On the conventions. An atom with upper level S, lower level P and transition frequency ω_a couples to one cavity mode of frequency ω_c. Frequencies are angular, and Δ = ω_a − ω_c. The coupling g is the interaction matrix element divided by ħ. Both damping constants are rates of population loss: κ = ω_c/Q for the photon, and γ for S through every route other than this mode. A third rate, γ₀, is that of the coupled transition in an unbounded medium with no cavity. The Purcell factor will contain γ₀, and the fraction emitted into the mode will contain γ.

On the smallest model. Assume electric-dipole coupling in the rotating-wave approximation, an atom at rest, a stable level P, memoryless reservoirs at zero temperature, no pure dephasing, Q ≫ 1 and κ > γ > 0. Three states then suffice: |S,0⟩ with no photon, |P,1⟩ with one photon, and a sink that collects both kinds of loss. Nothing returns from the sink, so the first two states are described by amplitudes a and b whose norm decays. In the frame rotating at ω_a,

da/dt = −(γ/2)a − igb,
db/dt = −(κ/2 − iΔ)b − iga,   (1)

with a(0) = 1 and b(0) = 0.

On solving before approximating. A trial solution e^(st) gives (s + γ/2)(s + κ/2 − iΔ) + g² = 0. Define

σ = (κ + γ)/4 − iΔ/2,  u = (κ − γ)/4 − iΔ/2,  D² = u² − g².

The roots are s± = −σ ± D, and the initial conditions select

a(t) = e^(−σt) [cosh Dt + (u/D) sinh Dt],
b(t) = −i(g/D) e^(−σt) sinh Dt.   (2)

Both expressions are even in D, so either square root serves. The initial slope of a is u − σ = −γ/2, whatever g is. The mode therefore adds nothing to the decay rate at t = 0.

On where a rate comes from. The amplitude a is a sum of two exponentials with weights (1 ± u/D)/2. For |u| > g choose D = u√(1 − g²/u²) and expand in g/u. The slow exponential has the population decay rate

Γ = −2 Re s₊ = γ + Re(g²/u) + Re(g⁴/4u³) + …,   (3)

where Re(g²/u) = 4g²(κ − γ)/[(κ − γ)² + 4Δ²]. The fast exponential has the weight −g²/4u² to leading order and dies in a time of order 1/κ. For κ ≫ g and κ ≫ γ the slow one remains, with Γ = γ + Γ_c and

Γ_c = (4g²/κ)/(1 + 4Δ²/κ²).   (4)

This is the general statement. It becomes an equality in the limit κ → ∞ at fixed g²/κ, Δ/κ and γ, because g²/u² and γ/κ then vanish as 1/κ. On resonance, (3) also gives the first corrections:

(Γ − γ)/Γ_c = 1 + γ/κ + 4g²/κ² + ….   (5)

On what g contains. Let the cavity be filled with a lossless, nondispersive medium of index n, and let the dipole feel the macroscopic field. Scale the mode function f(r) to a maximum modulus of 1 and define V = ∫|f|² d³r. The electric and magnetic parts of the zero-point energy are equal, so the vacuum field E₀ at the maximum obeys ε₀n²E₀²V = ħω_c/2. A transition dipole d placed there, parallel to the field, has

g² = d²E₀²/ħ² = d²ω_c/(2ε₀n²ħV).   (6)

For another position r or dipole direction e, multiply g² by |e·f(r)|².

On the factor 3/(4π²). Put ω_a = ω_c = ω. The reference rate follows from Fermi's golden rule, γ₀ = 2π⟨g²⟩ρ, applied to plane waves in a large box of volume V_box. Their density per unit frequency, with both polarisations, is ρ = V_box n³ω²/(π²c³). Their mean squared coupling is (6) with V_box for V, times 1/3 from the average of cos²θ over field directions. The box volume cancels:

γ₀ = nω³d²/(3πε₀ħc³).   (7)

Equations (4) and (6) give Γ_c = 2d²Q/(ε₀n²ħV) on resonance. With the vacuum wavelength λ = 2πc/ω,

F = Γ_c/γ₀ = 6πc³Q/(n³ω³V) = (3/(4π²)) (λ/n)³ Q/V.   (8)

The dipole has cancelled. Equation (4) itself can be written as 2πg²ρ_c, where ρ_c = (κ/2π)/(Δ² + κ²/4) is a Lorentzian of unit area. Thus F is the ratio of the peak of ρ_c to the free density of modes in the volume V, multiplied by 3 for alignment.

On the mode fraction. The probability that the excitation leaves through the damping of the mode is β = κB, where B = ∫|b|² dt and A = ∫|a|² dt run from 0 to ∞. It can be found without expanding. From (1),

d(a*b)/dt = −[(κ + γ)/2 − iΔ] a*b − ig(|a|² − |b|²).

The product a*b vanishes at both ends of the integration. The net probability passed from atom to mode, −2g Im ∫a*b dt, is therefore W(A − B), with

W = 4g²(κ + γ)/[(κ + γ)² + 4Δ²].

All of it leaves through the mode, so κB = W(A − B), and the two exits together give γA + κB = 1. Solving,

A = 1/(γ + Γ_m),  β = Γ_m/(γ + Γ_m),  1/Γ_m = 1/W + 1/κ.   (9)

Transfer to the mode and escape from it add as times in series. The integrated quantities contain κ + γ, whereas the decay rate (3) contains κ − γ; both Γ_m and Γ − γ tend to Γ_c in the limit that gave (4). On resonance, with C = 4g²/(κγ) = Fγ₀/γ, equation (9) becomes

β = [κ/(κ + γ)] C/(1 + C).   (10)

The form β = F/(1 + F) follows when κ ≫ γ and, in addition, γ = γ₀. The second premise says that the loss outside the mode equals the free rate of the coupled transition. It fails, for example, when S has a faster decay to other levels.

On which free rate is meant for 23S → 22P. Model the sodium atom without spin, so that 22P consists of three degenerate orbitals p_x, p_y and p_z. Each is joined to 23S by the matching Cartesian component of the dipole, with the same element d. A mode polarised along z couples to p_z, while in free space all three radiate. The free rate of the whole line is then 3γ₀, and the rate into the mode is F/3 times that rate.

On the numbers. Take this transition at ω/2π = 340 GHz, in resonance with an evacuated niobium cavity (n = 1), so that λ = 0.882 mm. The walls enter through Q. Four parameters are assumed: d = 100 ea₀ (e the elementary charge, a₀ the Bohr radius), V = 50 mm³, Q = 10⁶ and γ = 5 × 10⁴ s⁻¹, the last standing for all other decay of 23S. The results are those of this model.

Equations (6) and (7) give g = 1.28 × 10⁵ s⁻¹ and γ₀ = 29.6 s⁻¹, and κ = 2.14 × 10⁶ s⁻¹. Equation (4) gives Γ_c = 3.08 × 10⁴ s⁻¹. Its ratio to γ₀ is F = 1040, as (8) gives from λ, Q and V alone; relative to the whole line the factor is 347.

The closed solution has Γ − γ = 3.20 × 10⁴ s⁻¹. This exceeds Γ_c by 4.0 %, of which the two corrections in (5) account for 3.8 percentage points. With C = 0.616, equation (10) gives β = 0.372. The expression F/(1 + F) would give 0.9990; the difference arises mainly because γ/γ₀ = 1690 here.

On raising Q. At Δ = 0 the quantity u is real and positive. For u > g,

Γ − γ = 2u − 2√(u² − g²) = 2g²/[u + √(u² − g²)],

which grows as κ falls. For u < g the root D is imaginary, the amplitudes (2) oscillate, and the envelope of the population decays with Γ − γ = 2u = (κ − γ)/2, which shrinks as κ falls. The table compares the general expressions with the closed solution for four assumed values of Q at fixed g and γ.

Q | F | Γ_c (s⁻¹) | Γ − γ (s⁻¹) | C/(1 + C) | β
10⁵ | 104 | 3080 | 3090 | 0.0580 | 0.0579
10⁶ | 1040 | 3.08 × 10⁴ | 3.20 × 10⁴ | 0.381 | 0.372
3 × 10⁶ | 3130 | 9.24 × 10⁴ | 1.22 × 10⁵ | 0.649 | 0.606
10⁷ | 1.04 × 10⁴ | 3.08 × 10⁵ | 8.18 × 10⁴ | 0.860 | 0.697

The two branches meet at u = g, that is at κ = γ + 4g, or Q = 3.79 × 10⁶, and the last row lies beyond this point. The added decay rate has its maximum there, 2g = 2.56 × 10⁵ s⁻¹. Although F in (8) grows in proportion to Q, the enhancement (Γ − γ)/γ₀ of this model cannot exceed 2g/γ₀ = 8680.

A cusp of height 2g at Q = 3.79 × 10⁶ marks the meeting of the two branches in the plot of Γ − γ against Q, drawn on resonance at fixed g = 1.28 × 10⁵ s⁻¹ and γ = 5 × 10⁴ s⁻¹. At low Q the closed solution follows the straight line Γ_c = Fγ₀ of (4), and it rises above that line as the cusp approaches. Beyond the cusp the amplitudes oscillate and the added decay rate of the envelope falls, while Γ_c continues to grow.

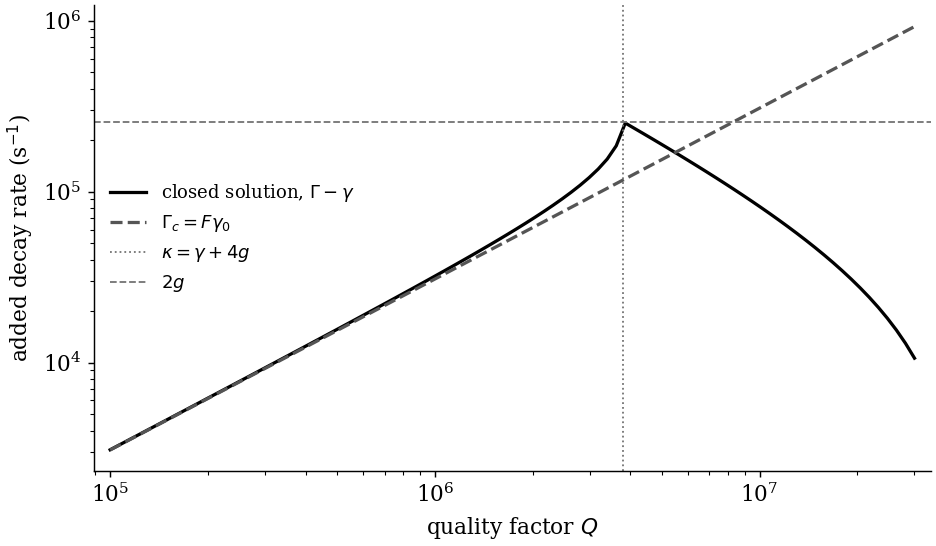

